\section*{Loop delay in the jitter peaking theorem}

\subsection*{Model and conventions}

I model the clock recovery of an optical repeater as a linear, continuous-time, noiseless phase-locked loop. Let $\phi_i$ and $\phi_o$ be the input and output phase deviations and $\Delta\phi=\phi_i-\phi_o$. A proportional path of gain $K>0$ and an integral path of gain $\omega_n^2>0$ steer the oscillator frequency, both after a delay $\tau\ge0$:
\begin{equation}
\dot\phi_o(t)=K\,\Delta\phi(t-\tau)+\omega_n^2\int^{t-\tau}\Delta\phi(t')\,dt' .
\end{equation}
The jitter peaking theorem assumes $\tau=0$, and this is the assumption I drop. For signals proportional to $e^{st}$ the open-loop gain and the jitter transfer $H=\phi_o/\phi_i$ are
\begin{equation}
G(s)=\frac{Ks+\omega_n^2}{s^2}\,e^{-s\tau},\qquad H=\frac{G}{1+G}.
\end{equation}
The double pole at the origin makes the loop type II, and the stabilising zero lies at $s=-\omega_n^2/K$. I set $s=j\omega$ with $\omega>0$ and use the dimensionless quantities
\begin{equation}
\zeta=\frac{K}{2\omega_n},\quad a=4\zeta^2,\quad x=\frac{\omega}{\omega_n},\quad u=x^2,\quad \delta=K\tau .
\end{equation}
I define a function $f$ by
\begin{equation}
|H|^{-2}=\left|1+\frac1G\right|^2=1-f,\qquad f=-\frac{1+2\,\mathrm{Re}\,G}{|G|^2}.
\end{equation}
Jitter is amplified where $f>0$, that is, where $\mathrm{Re}\,G<-1/2$. If $F$ is the maximum of $f$ over frequency, the peak gain $M$ and the peaking $P$ in decibels are
\begin{equation}
M=(1-F)^{-1/2},\qquad P=-10\log_{10}(1-F).
\end{equation}

\subsection*{Where zero delay enters}

With the delay phase $z=\omega\tau=\delta x/(2\zeta)$ I find
\begin{equation}
\mathrm{Re}\,G=-\frac{\cos z+2\zeta x\sin z}{u},\qquad |G|^2=\frac{1+au}{u^2},
\end{equation}
and therefore
\begin{equation}\label{eq:full}
f=\frac{u\,g}{1+au},\qquad g=2\cos z+4\zeta x\sin z-u .
\end{equation}
The delay leaves $|G|$ unchanged and enters through $\mathrm{Re}\,G$. At $\tau=0$ the proportional path contributes the purely imaginary term $-2j\zeta/x$ to $G$, so the damping drops out of $\mathrm{Re}\,G$ and $g=2-u$. This gives the first half of the theorem: for every $\zeta>0$, jitter is amplified throughout $0<\omega<\sqrt2\,\omega_n$. A delay rotates part of the proportional term onto the real axis, which produces the sine term in $g$.

For the peak I maximise the more general function
\begin{equation}
f_b(u)=\frac{u(2-bu)}{1+au},
\end{equation}
which equals $f$ at zero delay when $b=1$. Its derivative has the sign of $2-2bu-abu^2$, which for $b>0$ falls through zero at a single positive value $u_b$. There $f_b$ equals the ratio of the derivatives of its numerator and denominator, $(2-2bu_b)/a=bu_b^2$. The position and height of the maximum are thus
\begin{equation}\label{eq:peak}
u_b=\frac{2}{b+\sqrt{b^2+2ab}},\qquad F_b=\frac{4}{\left(\sqrt b+\sqrt{b+2a}\right)^2}.
\end{equation}
With $r=\sqrt{1+8\zeta^2}$, the loop without delay has $u_1=2/(1+r)$ and $F_1=u_1^2$. For large $\zeta$ this gives $F_1=1/(2\zeta^2)+O(\zeta^{-3})$ and the second half of the theorem, $M=1+1/(4\zeta^2)+O(\zeta^{-3})$.

\subsection*{Bounds with the delay restored}

For $z\ge0$ I have $1-z^2/2\le\cos z\le1$ and $z-z^3/6\le\sin z\le z$. I insert these in \eqref{eq:full} and use $4\zeta xz=2\delta u$ and $z^2=\delta^2u/a$. With the choice $b=1-2\delta$, which I keep from here on, the result at every frequency is
\begin{equation}\label{eq:point}
0\le f_b-f\le\epsilon(u),\qquad \epsilon(u)=\frac{\delta^2u^2\,(1+\delta u/3)}{a\,(1+au)} .
\end{equation}
For $\delta<1/2$, $f$ nowhere exceeds $F_b$, and at $u_b$ it is at least $F_b-\epsilon(u_b)$. Hence
\begin{equation}\label{eq:bracket}
F_b-\epsilon(u_b)\le F\le F_b .
\end{equation}

To read $H(j\omega)$ as a steady-state response I need a stable loop. The poles are the zeros of $s^2+(Ks+\omega_n^2)e^{-s\tau}$, and at $\tau=0$ both lie in the left half-plane. Any zero with $\mathrm{Re}\,s\ge0$ obeys $|s|^2\le K|s|+\omega_n^2$ and so lies in a bounded region. By the argument principle, the number of such zeros stays constant as $\tau$ grows unless one reaches the imaginary axis. The origin is not a zero, and a zero at $s=j\omega$ would require $f=1$. But for $b>0$, \eqref{eq:point} gives $f\le f_b<2/a=1/(2\zeta^2)$. The loop is therefore stable for $\zeta>1/\sqrt2$ and $0\le\delta<1/2$, and I take these as the premises for the corrections below.

\subsection*{The first correction}

Since $\epsilon$ is of order $\delta^2$, the first-order effect of the delay is the replacement of $b=1$ by $b=1-2\delta$. The upper edge $\omega_e$ of the amplified band is the zero of $g=2-(1-2\delta)u+O(\delta^2)$, so
\begin{equation}\label{eq:edge}
\omega_e=\sqrt2\,\omega_n\left[1+\delta+O(\delta^2)\right].
\end{equation}
For the peak, \eqref{eq:peak} gives $dF_b/db=-F_b/\sqrt{b(b+2a)}$, which is $-F_1/r$ at $b=1$. Thus
\begin{equation}
F=F_1\left(1+\frac{2\delta}{r}\right)+O(\delta^2),
\end{equation}
and in decibels
\begin{equation}\label{eq:first}
P(\delta)=P(0)+\frac{10}{\ln10}\,\frac{F_1}{1-F_1}\,\frac{2\delta}{r}+O(\delta^2).
\end{equation}
The delay widens the band and raises the peak. The relative shift of the edge is $\delta$, whereas that of $F$ is $2\delta/r$, which approaches $\delta/(\sqrt2\,\zeta)$ for strong damping. The reason is that the delay adds $2\delta u$ to $g$, and the peak lies at $u_1=2/(1+r)$ while the edge lies at $u=2$.

I can also expand in $1/\zeta$ at fixed $\delta<1/2$. Then $u_b$ is of order $\zeta^{-1}$ and $\epsilon(u_b)$ is of order $\zeta^{-5}$, so \eqref{eq:peak} and \eqref{eq:bracket} give
\begin{equation}
M=1+\frac{1}{4\zeta^2}-\frac{\sqrt{1-2\delta}}{4\sqrt2\,\zeta^3}+O(\zeta^{-4}).
\end{equation}
The term $1/(4\zeta^2)$ of the theorem survives, and the delay first appears one order later. This conclusion does not extend to $\delta>1/2$. At fixed $y=\omega/K$, \eqref{eq:full} gives
\begin{equation}
\lim_{\zeta\to\infty}f=2y\sin(\delta y)-y^2=(2\delta-1)y^2+O(y^4).
\end{equation}
For $\delta>1/2$ this is positive at small $y$, so the maximum of $|H|$ no longer tends to one as the damping grows.

\subsection*{Size in the repeater}

The repeater must keep its peaking at or below $P_*=0.1$ dB, which corresponds to $F_*=1-10^{-P_*/10}=0.02276$. Because $F_b$ decreases with $\zeta$, I solve $F_b=F_*$ and obtain the condition
\begin{equation}\label{eq:design}
\zeta^2\ge\frac{1-\sqrt{(1-2\delta)F_*}}{2F_*}.
\end{equation}
By \eqref{eq:bracket} it is sufficient, and at $\delta=0$ it is also necessary. Without delay the limit is reached at $\zeta_0=4.319$, where $r=12.26$.

I assume $K/2\pi=8$ MHz and $\tau=2$ ns as parameters of a model repeater, and the results that depend on them belong to this model. They give $\delta=0.1005$ and, at $\zeta_0$, a natural frequency $\omega_n/2\pi=0.926$ MHz.

Equation \eqref{eq:edge} predicts that the band edge rises by 10.1\%. The numerical zero of $g$ moves from 1.31 MHz to 1.47 MHz, a rise of 11.9\%.

Equation \eqref{eq:first} predicts an extra peaking of 0.00166 dB. Numerical maximisation of \eqref{eq:full} gives 0.00177 dB, which is 1.8\% of the limit. The two bounds in \eqref{eq:bracket} differ here by 0.0000013 dB. The table gives $P$ at $\zeta_0$ for this delay and for two larger assumed values of $\delta$.

\begin{center}
\begin{tabular}{cccc}
$\delta$ & first order (dB) & numerical maximum (dB) & upper bound (dB)\\
\hline
0.1005 & 0.10166 & 0.10177 & 0.10177\\
0.25 & 0.10413 & 0.10495 & 0.10496\\
0.45 & 0.10743 & 0.11190 & 0.11198
\end{tabular}
\end{center}

In each row the loop that was tuned to the limit without delay exceeds it, and the first-order formula underestimates the excess. I therefore set the damping from the bound \eqref{eq:design}, keeping $K$ and $\tau$ fixed and lowering $\omega_n$. For the assumed delay, $\zeta=4.359$ restores the limit. This is 0.94\% more damping, or 1.9\% less integral gain $\omega_n^2$. Dropping the square root in \eqref{eq:design} gives $\zeta=(2F_*)^{-1/2}=4.687$, which is 8.5\% above $\zeta_0$ and meets the limit for every $\delta<1/2$, that is, for every delay below 9.95 ns at the assumed $K$.

The edge of the amplified band moves much further with delay than the top of the peak does, as I show by plotting the jitter gain from \eqref{eq:full} against $\omega/\omega_n$ at $\zeta_0=4.319$, without delay and for the three values of $\delta$ in the table. The gain falls through zero decibels at $\sqrt2\,\omega_n$ without delay, near $2.0\,\omega_n$ for $\delta=0.25$, and beyond the plotted range for $\delta=0.45$. The peak touches the limit $P_*$ without delay and exceeds it on the other three curves, but reaches only 0.112 dB at the largest delay.

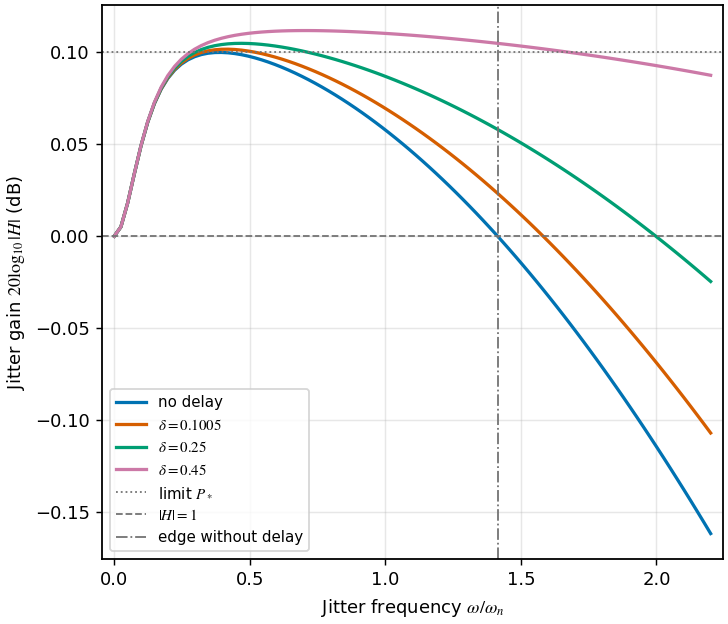

